# Maximum of the Fermi level versus temperature in an uncompensated n-type semiconductor

## 1. Premises and conventions

The derivation rests on the following premises.

1. The conduction band has one isotropic parabolic minimum of energy $E_c$ and effective mass $m$, with twofold spin degeneracy. The electrons move in $d$ dimensions, with $d=1$, 2 or 3.
2. There are $N_d$ identical, non-interacting donors per unit $d$-dimensional volume. There are no acceptors, and holes are left out.
3. A donor is either empty, with charge $+1$, or holds one electron in one of $g\ge 1$ states of energy $E_c-E_d$. The binding energy $E_d>0$, the mass $m$ and the density $N_d$ do not depend on temperature.
4. The conduction electrons obey Boltzmann statistics. Section 7 bounds the error of this premise.

Energies are measured from the band edge, so the quantity whose maximum is sought is

$$u(T)=E_F(T)-E_c .$$

The dimensionless variables are

$$\eta=\frac{u}{k_BT},\qquad \lambda=\frac{E_d}{k_BT},\qquad f=\frac{N_d^+}{N_d},$$

where $N_d^+$ is the density of ionized donors. The symbol $\mathrm{e}$ denotes Euler's number.

## 2. Electron density and donor occupation

With two spin states per wavevector, the Boltzmann density of conduction electrons is

$$n=2\,\mathrm{e}^{\eta}\int\frac{d^dk}{(2\pi)^d}\,\exp\!\left(-\frac{\hbar^2k^2}{2mk_BT}\right).$$

The integral is a product of $d$ Gaussian integrals, each of which contributes

$$\frac{1}{2\pi}\int_{-\infty}^{\infty}dk\,\exp\!\left(-\frac{\hbar^2k^2}{2mk_BT}\right)=\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{1/2}.$$

Therefore

$$n=N_c\,\mathrm{e}^{\eta},\qquad N_c(T)=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{d/2}. \tag{1}$$

In three dimensions $N_c\propto T^{3/2}$.

For a donor, the grand canonical weight of the empty state is 1. The $g$ occupied states together have the weight $g\exp[(E_F-E_c+E_d)/k_BT]=g\,\mathrm{e}^{\eta+\lambda}$. The ionized fraction is the probability of the empty state:

$$f=\frac{1}{1+g\,\mathrm{e}^{\eta+\lambda}}. \tag{2}$$

Charge neutrality without acceptors and holes reads $n=N_d^+$, or

$$N_c\,\mathrm{e}^{\eta}=fN_d. \tag{3}$$

At fixed $T$ the left side of (3) rises from zero without bound as $\eta$ increases, while the right side falls. Equation (3) thus has one solution $\eta$ at each temperature.

## 3. The Fermi level in terms of the ionized fraction

Equation (2) gives $g\,\mathrm{e}^{\eta+\lambda}=(1-f)/f$, and (3) gives $\mathrm{e}^{\eta}=fN_d/N_c$. Eliminating $\eta$ yields

$$\frac{f^2}{1-f}=K,\qquad K=\frac{N_c}{gN_d}\,\mathrm{e}^{-\lambda}. \tag{4}$$

The positive root of this quadratic equation is

$$f=\frac{2}{1+\sqrt{1+4/K}}. \tag{5}$$

Multiplying the two expressions that led to (4) gives $g\,\mathrm{e}^{2\eta+\lambda}=(1-f)N_d/N_c$. Taking the logarithm and solving for $u=k_BT\eta$,

$$u=-\frac{E_d}{2}+\frac{k_BT}{2}\ln\frac{(1-f)N_d}{gN_c}. \tag{6}$$

No assumption about the size of $f$ has entered (6).

## 4. The maximum in freeze-out

Freeze-out means $f\ll1$. Replacing $1-f$ by 1 in (6) defines the freeze-out Fermi level

$$u_{\rm fr}(T)=-\frac{E_d}{2}+\frac{k_BT}{2}\ln\frac{N_d}{gN_c(T)}. \tag{7}$$

Since $N_c\propto T^{d/2}$, the derivative of the logarithm with respect to $T$ is $-d/(2T)$. Hence

$$\frac{du_{\rm fr}}{dT}=\frac{k_B}{2}\left[\ln\frac{N_d}{gN_c}-\frac d2\right],\qquad \frac{d^2u_{\rm fr}}{dT^2}=-\frac{d\,k_B}{4T}<0. \tag{8}$$

The function is strictly concave, so its stationary point is its one maximum. The temperature $T_0$ of this maximum satisfies

$$gN_c(T_0)=N_d\,\mathrm{e}^{-d/2}. \tag{9}$$

Inserting $\ln[N_d/(gN_c)]=d/2$ in (7) gives the height

$$u_{\rm fr}(T_0)=-\frac{E_d}{2}+\frac d4\,k_BT_0. \tag{10}$$

In three dimensions these results become

$$gN_c(T_0)=N_d\,\mathrm{e}^{-3/2},\qquad E_F=E_c-\frac{E_d}{2}+\frac34\,k_BT_0 .$$

Solving (9) with $N_c$ from (1) requires the power $2/d$ of $\mathrm{e}^{-d/2}$, which is $\mathrm{e}^{-1}$ for each $d$:

$$k_BT_0=\frac{2\pi\hbar^2}{\mathrm{e}\,m}\left(\frac{N_d}{2g}\right)^{2/d}. \tag{11}$$

The binding energy does not appear in (11). It sets the level $-E_d/2$ from which the Fermi level starts, whereas density, mass and degeneracy set the temperature of the maximum.

Because $N_c(T)/N_c(T_0)=(T/T_0)^{d/2}$, equation (7) can also be written as

$$u_{\rm fr}(T)=-\frac{E_d}{2}+\frac d4\,k_BT\left(1+\ln\frac{T_0}{T}\right). \tag{12}$$

The freeze-out curve therefore starts at $-E_d/2$ for $T\to0$, peaks at $T_0$ and returns to $-E_d/2$ at $T=\mathrm{e}\,T_0$.

## 5. The maximum at arbitrary ionization

The freeze-out replacement is now dropped. The logarithm of the neutrality condition, with (2) inserted, is $\Phi(u,T)=\ln N_d$, where

$$\Phi=\ln N_c+\frac{u}{k_BT}+\ln\!\left[1+g\,\mathrm{e}^{(u+E_d)/k_BT}\right].$$

Let

$$w(u,T)=\frac{g\,\mathrm{e}^{(u+E_d)/k_BT}}{1+g\,\mathrm{e}^{(u+E_d)/k_BT}} .$$

On the solution of the neutrality condition, $w=1-f$. The partial derivatives of $\Phi$ are

$$\frac{\partial\Phi}{\partial u}=\frac{1+w}{k_BT},\qquad \frac{\partial\Phi}{\partial T}=\frac{G}{k_BT^2},\qquad G=\frac d2k_BT-u-w\,(u+E_d).$$

Implicit differentiation gives the slope of the Fermi level:

$$\frac{du}{dT}=-\frac{\partial\Phi/\partial T}{\partial\Phi/\partial u}=-\frac{G}{(1+w)\,T}. \tag{13}$$

The slope vanishes where $G=0$. Dividing $G=0$ by $k_BT$ and setting $w=1-f$ gives $(2-f)\eta+(1-f)\lambda=d/2$, so that

$$\eta=\frac{d/2-(1-f)\lambda}{2-f}=\frac d2-\left(\lambda+\frac d2\right)\frac{1-f}{2-f}. \tag{14}$$

In three dimensions this is

$$\eta=\frac32-\left(\frac{E_d}{k_BT}+\frac32\right)\frac{1-f}{2-f}.$$

**Each stationary point is a maximum.** At fixed $u$, the derivative of $w$ with respect to $T$ is $-w(1-w)(u+E_d)/(k_BT^2)$. Therefore

$$\left.\frac{\partial G}{\partial T}\right|_u=k_B\left[\frac d2+w(1-w)(\eta+\lambda)^2\right]>0. \tag{15}$$

At a stationary point $du/dT=0$ and $G=0$. Differentiating (13) there leaves

$$\frac{d^2u}{dT^2}=-\frac{1}{(1+w)T}\left.\frac{\partial G}{\partial T}\right|_u<0 .$$

Two maxima of a smooth function would have a minimum between them, which this result forbids. There is thus at most one stationary point.

**A maximum exists.** For $T\to0$, $K\to0$ and hence $f\to0$, while $N_c\to0$. The logarithm in (6) then tends to $+\infty$, but its product with $T$ tends to zero. Thus $u$ approaches $-E_d/2$ from above. For $T\to\infty$, (3) with $f<1$ gives $u<k_BT\ln(N_d/N_c)$, which tends to $-\infty$. A continuous function with these two limits, which exceeds its low-temperature limit somewhere, attains a maximum at a finite temperature $T_m$. By the preceding argument this maximum is unique.

## 6. From the full condition back to freeze-out

The full condition can be cast in the form of (9). Equation (6) states that $(1-f)N_d/(gN_c)=\mathrm{e}^{2\eta+\lambda}$. With $\eta$ from (14),

$$2\eta+\lambda=\frac{d-2(1-f)\lambda+(2-f)\lambda}{2-f}=\frac{d+f\lambda}{2-f}.$$

The maximum therefore satisfies

$$gN_c(T_m)=(1-f)\,N_d\exp\!\left(-\frac{d+f\lambda}{2-f}\right), \tag{16}$$

where $f$ and $\lambda$ are taken at $T_m$.

Since $0<f<1$, the prefactor $1-f$ is below 1 and the exponent is below $-d/2$. Comparison with (9) gives $N_c(T_m)<N_c(T_0)$, and hence $T_m<T_0$.

The ionized fraction at the maximum can also be bounded. Equation (4) implies $f^2=(1-f)K<K$. By (16), $gN_c/N_d<\mathrm{e}^{-d/2}$ at $T_m$, so $K<g^{-2}\mathrm{e}^{-d/2-\lambda}$ and

$$f(T_m)<\frac1g\exp\!\left(-\frac d4-\frac{E_d}{2k_BT_m}\right). \tag{17}$$

Let $E_d$ grow at fixed $T_0$. Because $T_m<T_0$, $\lambda$ at the maximum grows without bound, and (17) makes both $f$ and $f\lambda$ tend to zero. Equation (16) then reduces to (9), and $T_m/T_0\to1$. The freeze-out result is thus the limit $E_d\gg k_BT_0$ of the full condition.

The height has a two-sided bound. Equations (6) and (7) give

$$u(T)=u_{\rm fr}(T)+\frac{k_BT}{2}\ln(1-f)<u_{\rm fr}(T)\le u_{\rm fr}(T_0).$$

The maximum of $u$ is also at least $u(T_0)$. At $T_0$, equations (4) and (9) give $f(T_0)<\sqrt{K(T_0)}=f_0$, with

$$f_0=\frac1g\exp\!\left(-\frac d4-\frac{E_d}{2k_BT_0}\right). \tag{18}$$

Consequently,

$$0<u_{\rm fr}(T_0)-u(T_m)<-\frac{k_BT_0}{2}\ln(1-f_0). \tag{19}$$

## 7. Bound on the Boltzmann premise

Let $y=\exp(\eta-\hbar^2k^2/2mk_BT)$. The Fermi–Dirac occupation is $y/(1+y)$, and for $y>0$

$$y-y^2<\frac{y}{1+y}<y .$$

Integrating $y$ over the band gives $N_c\mathrm{e}^{\eta}$. In the integral of $y^2$ the Gaussian exponent is doubled, which gives $2^{-d/2}N_c\mathrm{e}^{2\eta}$. The Fermi–Dirac density $n_{\rm FD}$ at the same $\eta$ therefore obeys

$$0<1-\frac{n_{\rm FD}}{N_c\mathrm{e}^{\eta}}<2^{-d/2}\,\mathrm{e}^{\eta}. \tag{20}$$

At the freeze-out maximum, (10) gives $\eta_0=d/4-E_d/(2k_BT_0)$. The condition $E_d\gg k_BT_0$ thus makes both $f_0$ and the bound (20) small.

## 8. Illustration: a model of GaN:Si

Consider three-dimensional GaN with a silicon donor density of 10¹⁷ cm$^{-3}$. The effective mass is assumed to be 0.2 times the free-electron mass $m_e$, and the donor degeneracy is assumed to be $g=$ 2, for two spin states.

The donor is assumed to be hydrogenic in an isotropic medium. Its relative permittivity $\kappa$ is set equal to the compiled static dielectric constant along the c axis, 10.4 at 300 K (Ioffe Institute), and is assumed to hold at all temperatures used here. With the elementary charge $q$ and vacuum permittivity $\varepsilon_0$, the hydrogenic ground state has the binding energy

$$E_d=\frac{mq^4}{2(4\pi\varepsilon_0\kappa\hbar)^2},$$

which is 25.2 meV.

Equation (11) places the maximum at $T_0=$ 8.74 K, where $k_BT_0=$ 0.753 meV. The effective density of states there is 1.12 × 10¹⁶ cm$^{-3}$, and $E_d/k_BT_0=$ 33.4. Equation (10) gives

- a starting level $E_F-E_c=$ −12.58 meV for $T\to0$;
- a rise of $\tfrac34k_BT_0=$ 0.565 meV;
- a maximum at $E_F-E_c=$ −12.01 meV.

Equation (18) gives $f_0=$ 1.31 × 10⁻⁸, or an electron density of 1.31 × 10⁹ cm$^{-3}$. The bound (19) on the excess of the freeze-out height over that of the full Boltzmann solution is 4.9 × 10⁻⁹ meV. The bound (20) on the relative error of the Boltzmann density is 4.2 × 10⁻⁸.

The following values come from (5) and (6), without the freeze-out replacement.

| $T/T_0$ | $T$ (K) | $f$ | $E_F-E_c$ (meV) |
|---|---|---|---|
| 1/2 | 4.37 | 4.33 × 10⁻¹⁶ | −12.10 |
| 1 | 8.74 | 1.31 × 10⁻⁸ | −12.01 |
| 2 | 17.5 | 9.36 × 10⁻⁵ | −12.23 |
| 4 | 35.0 | 0.0102 | −13.47 |

The ionized fraction increases down the whole table, whereas the Fermi level rises up to $T_0$ and then falls. At $4T_0$ it lies below its zero-temperature limit $-E_d/2$.

The figure compares the Fermi level from (5) and (6) at the donor density of the table with that at a lower and a higher density, for the same effective mass, donor degeneracy and permittivity. With increasing density the maximum moves to higher temperature and rises further above $-E_d/2$. Each curve meets the rising straight line, which is the height (10) as a function of the temperature of the maximum, at its peak.

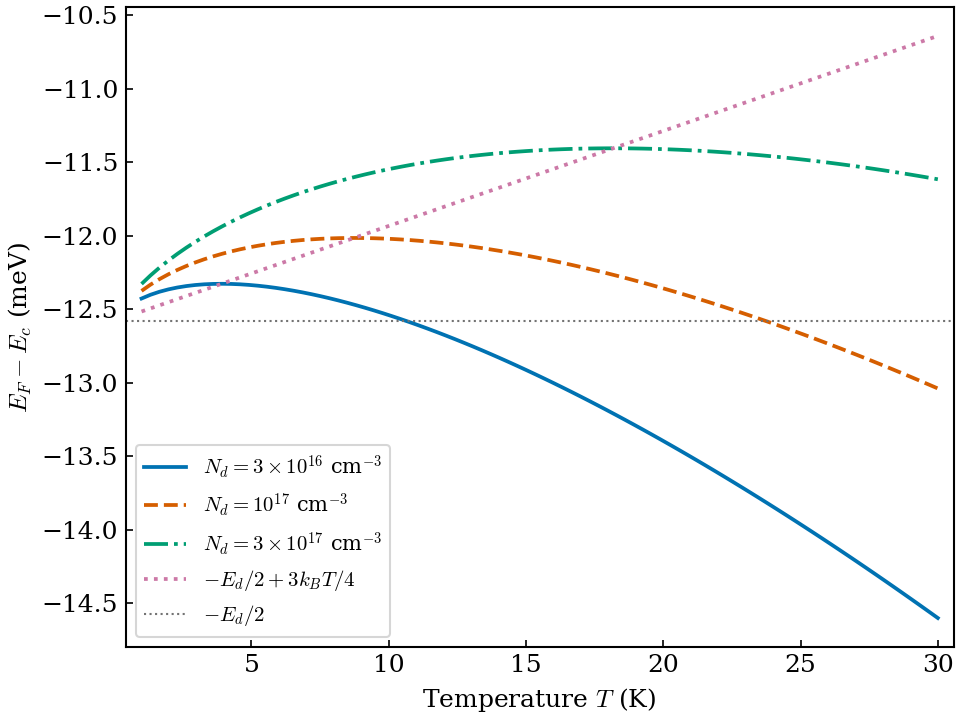

